# One beam for oxygen, silicon and hafnium

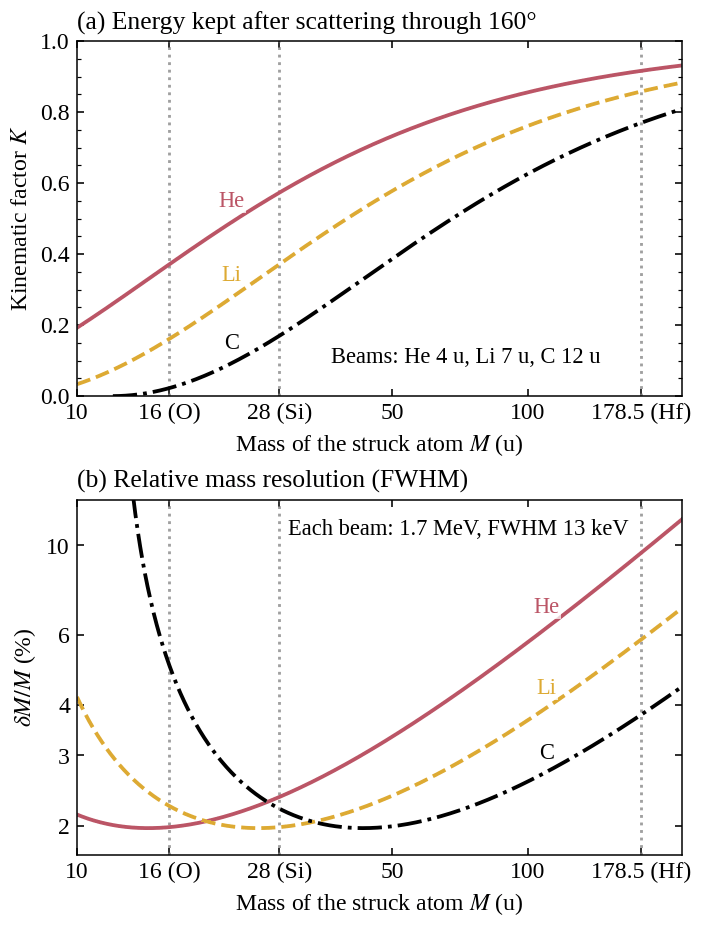

**Exercise.** Surface O, Si and Hf are to be identified by backscattering. The curves are calculated from elastic two-body kinematics. $K$ is the fraction of beam energy kept, and $\delta M/M$ is the relative mass resolution.

1. Which beam resolves each element best?
2. Which single beam has the smallest worst-case $\delta M/M$ across all three?
3. Does that choice survive if ions below 200 keV are lost in noise?

**Solution.**

1. The lowest curve in (b) is He at O, Li at Si and C at Hf. The three minima are equally deep: $K$ depends only on the ratio of target to beam mass, so changing the beam slides the same curve along the logarithmic axis.

2. He and Li are worst at Hf, with about 9.5% and 5.8%. C is worst at O, with about 5.1%, so C wins. The margin is thin: an energy FWHM some 15% wider for C than for Li would erase it, and real silicon detectors do tend to resolve heavier ions less well.

3. No. In (a), C on O has $K\approx0.02$, leaving $0.02\times1700\approx34$ keV. Li on O has $K\approx0.16$, leaving about 270 keV. Li becomes the choice: best only at Si, but usable for all three.

The calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
